# Appendix: Local sensitivity theorem for nonuniform sheet resistance

A four-contact resistance $R$ of a sheet responds to a small local change of the sheet resistance with a weight fixed by two current patterns. One pattern belongs to the current pair, the other to the voltage pair when that pair is driven instead. The derivation below gives the weight, a bound on the error of the first-order formula, and a case in which the weight is negative.

## 1. Premises and conventions

**Sheet.** Steady current flows in a thin isotropic sheet without magnetic field. The sheet current density $\mathbf J$ is current per unit width, and
$$R_s(\mathbf r)\,\mathbf J=-\nabla V,\qquad \nabla\cdot\mathbf J=0 .\tag{1}$$
The sheet resistance $R_s$ lies between two positive bounds. It is smooth except for jumps across smooth closed lines that do not meet each other, the edges or the contacts. Across these lines $V$ and the normal component of $\mathbf J$ are continuous. At free edges, taken smooth, the normal component of $\mathbf J$ vanishes.

**Contacts.** There are four distinct contacts $A,B,C,D$, each of one of two kinds:

- An ideal electrode is a hole with a smooth rim on which $V$ has one value $V_k$.
- A point probe lies inside the sheet, and $R_s$ is constant in a small disc around it. If a current $i$ enters there, then at distance $\rho$ from the probe $V=-(iR_s/2\pi)\ln\rho+h$ with $h$ smooth. If $i=0$, $V_k$ is the value of $h$ at the probe.

**Unbounded sheet.** If the sheet is unbounded, $R_s$ is constant outside some circle. Since the total injected current is zero, the fields are taken to decay as $V-V_\infty=O(1/r)$ and $\mathbf J=O(1/r^2)$.

**Measurement.** A current $I>0$ enters at $A$ and leaves at $B$, which produces $V$ and $\mathbf J$. The resistance is
$$R=\frac{V_C-V_D}{I}.\tag{2}$$
In a second experiment on the same sheet, a current $I'>0$ enters at $C$ and leaves at $D$, which produces $V'$ and $\mathbf J'$. Contacts not driven carry zero net current.

**Change.** The sheet resistance becomes $\tilde R_s=R_s+\delta R_s$, which also satisfies the premises. The change $\delta R_s$ vanishes outside a region $P$ that keeps a finite distance from every point probe. With the same current $I$ from $A$ to $B$, the changed sheet has potential $\tilde V$, current density $\tilde{\mathbf J}$ and resistance $\tilde R$.

## 2. The terminal identity

Let $U$ be any of the potentials above. Let $\mathbf F$ be any of the current densities, or a difference of two of them, and let $F_k$ be its net current entering the sheet at contact $k$. Suppose that no point probe is a singular point of both $U$ and $\mathbf F$. Then
$$-\int \nabla U\cdot\mathbf F\,dA=\sum_k U_kF_k ,\tag{3}$$
where a point probe at which $U$ is singular contributes zero.

*Proof.* Cut out a disc of radius $\rho$ around each point probe. Since $\nabla\cdot\mathbf F=0$, the integrand is $-\nabla\cdot(U\mathbf F)$, and the divergence theorem turns the integral into $-\oint U\,\mathbf F\cdot\mathbf n\,dl$, with $\mathbf n$ pointing out of the sheet region. The parts of this boundary integral are as follows.

- Free edges give zero because $\mathbf F\cdot\mathbf n=0$.
- The two sides of a jump line cancel because $U$ and the normal component of $\mathbf F$ are continuous.
- An electrode gives $-U_k\oint\mathbf F\cdot\mathbf n\,dl=U_kF_k$, since current entering the sheet runs against $\mathbf n$.
- At a point probe where $\mathbf F$ is singular, $U=U_k+O(\rho)$, $|\mathbf F|=O(1/\rho)$ and the circle has length $2\pi\rho$. The limit is $U_kF_k$.
- At a point probe where $U$ is singular, $\mathbf F$ is bounded. The contribution is $O(\rho|\ln\rho|)$ and tends to zero.
- At a point probe where neither is singular, the contribution is $O(\rho)$ and $F_k=0$.
- On a large circle of radius $r$ in an unbounded sheet, the constant $U_\infty$ multiplies a total current of zero, and the rest is $O(r^{-1}\,r^{-2}\,r)$, which tends to zero.

Near a probe the integrand is $O(1/\rho)$, which is integrable in two dimensions, so the limit $\rho\to0$ gives (3). ∎

## 3. The integral for the full resistance

Use (3) with $U=V$ and $\mathbf F=\mathbf J'$. The entering currents of $\mathbf J'$ are $I'$ at $C$ and $-I'$ at $D$. With (1) and (2),
$$\int R_s\,\mathbf J\cdot\mathbf J'\,dA=I'(V_C-V_D)=I\,I'\,R .\tag{4}$$
The choice $U=V'$, $\mathbf F=\mathbf J$ gives the same integral a second value,
$$\int R_s\,\mathbf J'\cdot\mathbf J\,dA=I(V'_A-V'_B).\tag{5}$$
Hence $(V'_A-V'_B)/I'=R$, which is reciprocity. Equation (4) can be written with a local weight $S$:
$$R=\int R_s\,S\,dA,\qquad S(\mathbf r)=\frac{\mathbf J\cdot\mathbf J'}{I\,I'} .\tag{6}$$

## 4. The change of resistance

**An identity for finite changes.** In the changed sheet $-\nabla\tilde V=\tilde R_s\tilde{\mathbf J}$. Equation (3) with $U=\tilde V$, $\mathbf F=\mathbf J'$ gives
$$\int(R_s+\delta R_s)\,\tilde{\mathbf J}\cdot\mathbf J'\,dA=I'(\tilde V_C-\tilde V_D)=I\,I'\,\tilde R .$$
Equation (3) with $U=V'$, $\mathbf F=\tilde{\mathbf J}$ gives, because $\tilde{\mathbf J}$ has the same terminal currents as $\mathbf J$,
$$\int R_s\,\mathbf J'\cdot\tilde{\mathbf J}\,dA=I(V'_A-V'_B)=I\,I'\,R .$$
Subtraction yields
$$\tilde R-R=\frac1{I\,I'}\int_P\delta R_s\,\tilde{\mathbf J}\cdot\mathbf J'\,dA .\tag{7}$$
One current density belongs to the changed sheet and the other to the original sheet.

**First order.** Write $\tilde{\mathbf J}=\mathbf J+\mathbf K$. Then
$$\tilde R-R=\delta R+E,\qquad \delta R=\frac1{I\,I'}\int_P\delta R_s\,\mathbf J\cdot\mathbf J'\,dA,\qquad E=\frac1{I\,I'}\int_P\delta R_s\,\mathbf K\cdot\mathbf J'\,dA .\tag{8}$$
It remains to show that $E$ is of second order in $\delta R_s$.

**Bound on the remainder.** The field $\mathbf K$ has zero net current at every contact. It is bounded near the point probes, because the logarithmic parts of $V$ and $\tilde V$ there are equal. Equation (3) with $\mathbf F=\mathbf K$ and $U=V$, then $U=\tilde V$, therefore gives
$$\int R_s\,\mathbf J\cdot\mathbf K\,dA=0,\qquad \int(R_s+\delta R_s)\,\tilde{\mathbf J}\cdot\mathbf K\,dA=0 .$$
Subtracting the first from the second, and moving the term with $\delta R_s$ to the right, gives
$$\int R_s\,\mathbf K\cdot\mathbf K\,dA=-\int_P\delta R_s\,\tilde{\mathbf J}\cdot\mathbf K\,dA .\tag{9}$$
Define $\|\mathbf F\|^2=\int R_s|\mathbf F|^2dA$, write $\|\mathbf F\|_P$ for the same norm with the integral restricted to $P$, and let $|\delta R_s|\le\eta R_s$ with $\eta<1$. The Cauchy–Schwarz inequality applied to (9) gives
$$\|\mathbf K\|\le\eta\,\|\tilde{\mathbf J}\|_P\le\eta\left(\|\mathbf J\|_P+\|\mathbf K\|\right),\qquad\text{so}\qquad \|\mathbf K\|\le\frac{\eta}{1-\eta}\|\mathbf J\|_P .$$
The same inequality applied to $E$ in (8) then gives
$$|E|\le\frac{\eta^2}{1-\eta}\,\frac{\|\mathbf J\|_P\,\|\mathbf J'\|_P}{I\,I'} .\tag{10}$$
For a fixed region $P$ this is $O(\eta^2)$. The local sensitivity theorem follows:
$$\boxed{\;\delta R=\int\delta R_s(\mathbf r)\,S(\mathbf r)\,dA,\qquad S=\frac{\mathbf J\cdot\mathbf J'}{I\,I'}\;}\tag{11}$$
to first order in $\delta R_s$, with both current densities taken in the original sheet. The weight is negative where $\mathbf J$ and $\mathbf J'$ enclose an obtuse angle.

## 5. Four collinear probes

**Weight.** Take an unbounded sheet with uniform $R_s=R_0$ and point probes on the $x$ axis, in the order $A,C,D,B$, with equal spacing $s$. From here on, lengths are measured in units of $s$, so that $S$ is in units of $1/s^2$. The probes stand at $x=-\tfrac32,-\tfrac12,\tfrac12,\tfrac32$.

A point source at $\mathbf p$ produces $\mathbf F_p/2\pi$ per unit current, where $\mathbf F_p=(\mathbf r-\mathbf p)/|\mathbf r-\mathbf p|^2$. Hence
$$\frac{\mathbf J}{I}=\frac{\mathbf F_A-\mathbf F_B}{2\pi},\qquad \frac{\mathbf J'}{I'}=\frac{\mathbf F_C-\mathbf F_D}{2\pi}.$$
With $z=x+iy$ and real $p$, the combination $F_{p,x}-iF_{p,y}$ equals $1/(z-p)$. The scalar product of two vectors represented by $f$ and $g$ in this way is $\mathrm{Re}(f\bar g)$. The differences are
$$\frac1{z+3/2}-\frac1{z-3/2}=\frac{-3}{z^2-9/4},\qquad \frac1{z+1/2}-\frac1{z-1/2}=\frac{-1}{z^2-1/4},$$
so that
$$S=\frac{3}{4\pi^2}\,\mathrm{Re}\,\frac1{(z^2-\frac94)(\bar z^2-\frac14)}
=\frac{3}{4\pi^2}\,\frac{|z|^4-\frac52\mathrm{Re}\,z^2+\frac9{16}}{|z^2-\frac94|^2\,|z^2-\frac14|^2}.\tag{12}$$

**Sign.** The numerator of the last fraction equals $|z^2-\frac54|^2-1$. The weight is therefore negative where
$$\left|z^2-\tfrac54\right|<1 .\tag{13}$$
This region consists of two separate ovals, because the disc of values $z^2$ in (13) does not contain zero. On the axis they cover $\frac12<|x|<\frac32$, the gaps between an outer and an inner probe. At the centre of the array $S=4/(3\pi^2)$, and at the middle of either gap $S=-4/(5\pi^2)$.

**Check of the full integral.** The potential $V=-(IR_0/2\pi)(\ln|\mathbf r-\mathbf A|-\ln|\mathbf r-\mathbf B|)$ gives $V_C=-V_D=(IR_0/2\pi)\ln2$, hence
$$R=\frac{\ln 2}{\pi}R_0 .\tag{14}$$
Equation (6) must give the same value. Expand the two factors in (12) in powers of $z$ and $\bar z$ on a circle of radius $r$. Terms $z^m\bar z^{\,n}$ with $m\ne n$ average to zero over the angle. For $r<\frac12$ both factors have nonnegative powers, and for $r>\frac32$ both have negative powers. In between, one has nonnegative and the other negative powers, so no term survives. Summing the geometric series gives
$$\int_0^{2\pi}S\,d\theta=\frac3{2\pi}\times\begin{cases}\left(\frac9{16}-r^4\right)^{-1}, & r<\frac12\\[2pt] 0, & \frac12<r<\frac32\\[2pt] \left(r^4-\frac9{16}\right)^{-1}, & r>\frac32 .\end{cases}\tag{15}$$
With $u=r^2$, the radial integrals of the inner and outer parts are
$$\frac12\int_0^{1/4}\frac{du}{\frac9{16}-u^2}=\frac{\ln2}3,\qquad \frac12\int_{9/4}^\infty\frac{du}{u^2-\frac9{16}}=\frac{\ln2}3 .$$
Hence $\int S\,dA=\frac3{2\pi}\cdot\frac{2\ln2}3=\frac{\ln2}\pi$, in agreement with (14). In the ring between the inner and outer probe radii, positive and negative weights cancel.

## 6. A circular patch in a gap

**Integrated weight.** Let $P$ be a disc of radius $t<\frac12$ centred midway between $A$ and $C$, with constant $\delta R_s=\delta$. Measured from its centre, the probes $A,C,D,B$ stand at $-\frac12,\frac12,\frac32,\frac52$. Let $\zeta$ be the complex coordinate from this centre. For real $p,q$ with $|p|,|q|>t$, use $1/(\zeta-p)=-\sum_{n\ge0}\zeta^n/p^{n+1}$. Terms of unequal order integrate to zero over the angle, so
$$\int_P\mathbf F_p\cdot\mathbf F_q\,dA=\sum_{n\ge0}\frac{\pi\,t^{2n+2}}{(n+1)(pq)^{n+1}}=-\pi\ln\left(1-\frac{t^2}{pq}\right).\tag{16}$$
The four products in $(\mathbf F_A-\mathbf F_B)\cdot(\mathbf F_C-\mathbf F_D)$ have $pq=-\frac14$ for $AC$, $-\frac34$ for $AD$, $\frac54$ for $BC$ and $\frac{15}4$ for $BD$. With their signs,
$$W=\int_PS\,dA=\frac1{4\pi}\ln\frac{\left(1+\frac43t^2\right)\left(1-\frac45t^2\right)}{\left(1+4t^2\right)\left(1-\frac4{15}t^2\right)},\qquad \delta R=\delta\,W .\tag{17}$$

**Change to all orders.** Inside the circle $|\zeta|=\frac12$ the original potential is a series $V=v_0+\sum_{n\ge1}V_n$ with $V_n=\mathrm{Re}(v_n\zeta^n)$. Set $\kappa=\delta/(2R_0+\delta)$ and try
$$\tilde V=v_0+(1+\kappa)\sum_{n\ge1}V_n\ \ (|\zeta|<t),\qquad \tilde V=V+\kappa\sum_{n\ge1}\left(\frac{t}{|\zeta|}\right)^{2n}V_n\ \ (|\zeta|>t),$$
where $V_n$ in the second sum denotes the same harmonic polynomial at all $\zeta$. The added outer terms are harmonic and decay at infinity. Their sum converges for $|\zeta|>2t^2$, which includes the whole outside because $2t^2<t$. The potential is continuous at $|\zeta|=t$. The normal current is continuous for every $n$ because
$$\frac{1+\kappa}{R_0+\delta}=\frac{2}{2R_0+\delta}=\frac{1-\kappa}{R_0}.$$
The terminal currents are unchanged, so this is a solution. It is the solution, since the difference $\mathbf K$ of two solutions obeys $\int\tilde R_s|\mathbf K|^2dA=0$ by (3). In the patch
$$\tilde{\mathbf J}=\frac{(1+\kappa)R_0}{R_0+\delta}\,\mathbf J=\frac{2R_0}{2R_0+\delta}\,\mathbf J .$$
Insertion into (7) gives
$$\tilde R-R=\frac{\delta\,W}{1+\delta/(2R_0)},\tag{18}$$
whose first-order term in $\delta$ is (17).

**Norms for the bound.** Equation (16) with both fields from the same pair gives
$$\frac{\|\mathbf J\|_P^2}{I^2R_0}=N=-\frac1{4\pi}\ln\frac{(1-4t^2)(1-\frac4{25}t^2)}{(1+\frac45t^2)^2},\qquad
\frac{\|\mathbf J'\|_P^2}{I'^2R_0}=N'=-\frac1{4\pi}\ln\frac{(1-4t^2)(1-\frac49t^2)}{(1-\frac43t^2)^2}.$$
With $\eta=|\delta|/R_0$, (10) becomes $|E|\le R_0\,\eta^2\sqrt{NN'}/(1-\eta)$.

## 7. Numerical illustration: indium tin oxide with a patch of higher sheet resistance

The model is a laterally unbounded indium tin oxide sheet with an assumed uniform sheet resistance of 50 Ω per square. In a circular patch the sheet resistance is assumed to be higher by 10 Ω per square. The probe spacing is 1 mm. The patch has a radius of 0.3 mm and is centred midway between the current probe $A$ and the voltage probe $C$. Thus $t$ = 0.30 and $\eta$ = 0.20.

| Quantity | Equation | Value |
|---|---|---|
| $R$ without patch | (14) | 11.03 Ω |
| Integrated weight $W$ | (17) | −0.01946 |
| First-order change $\delta R$ | (17) | −0.1946 Ω |
| Change to all orders | (18) | −0.1769 Ω |
| Size of the remainder $E$ | (18) minus (17) | 0.0177 Ω |
| Bound on the remainder | (10) | 0.0741 Ω |

The patch has the higher sheet resistance, yet it lowers the measured resistance, because its integrated weight is negative. If the reading with the patch is converted by the uniform-sheet relation (14), the apparent sheet resistance $(\pi/\ln2)\tilde R$ is 49.12 Ω per square to first order and 49.20 Ω per square to all orders. Both values lie below the sheet resistance of every part of this model sheet.

$\delta$, the change of sheet resistance in the patch, is varied in the plot, with $R_0$ = 50 Ω per square, a patch radius of 0.3 mm and a probe spacing of 1 mm held fixed. The first-order line (17) touches the full result (18) at $\delta=0$. Away from this point it overstates the fall of the measured resistance for positive $\delta$ and understates the rise for negative $\delta$.

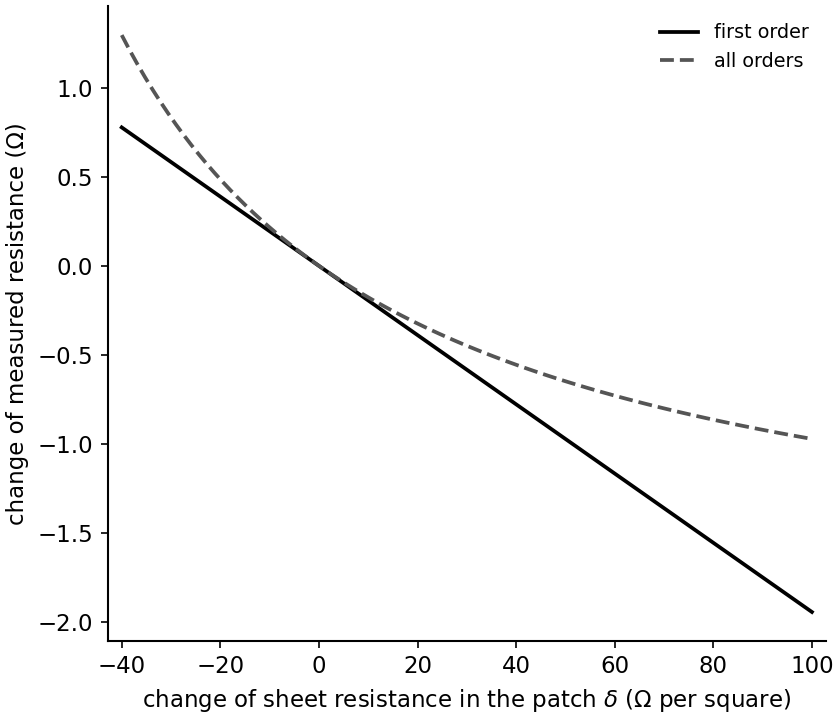

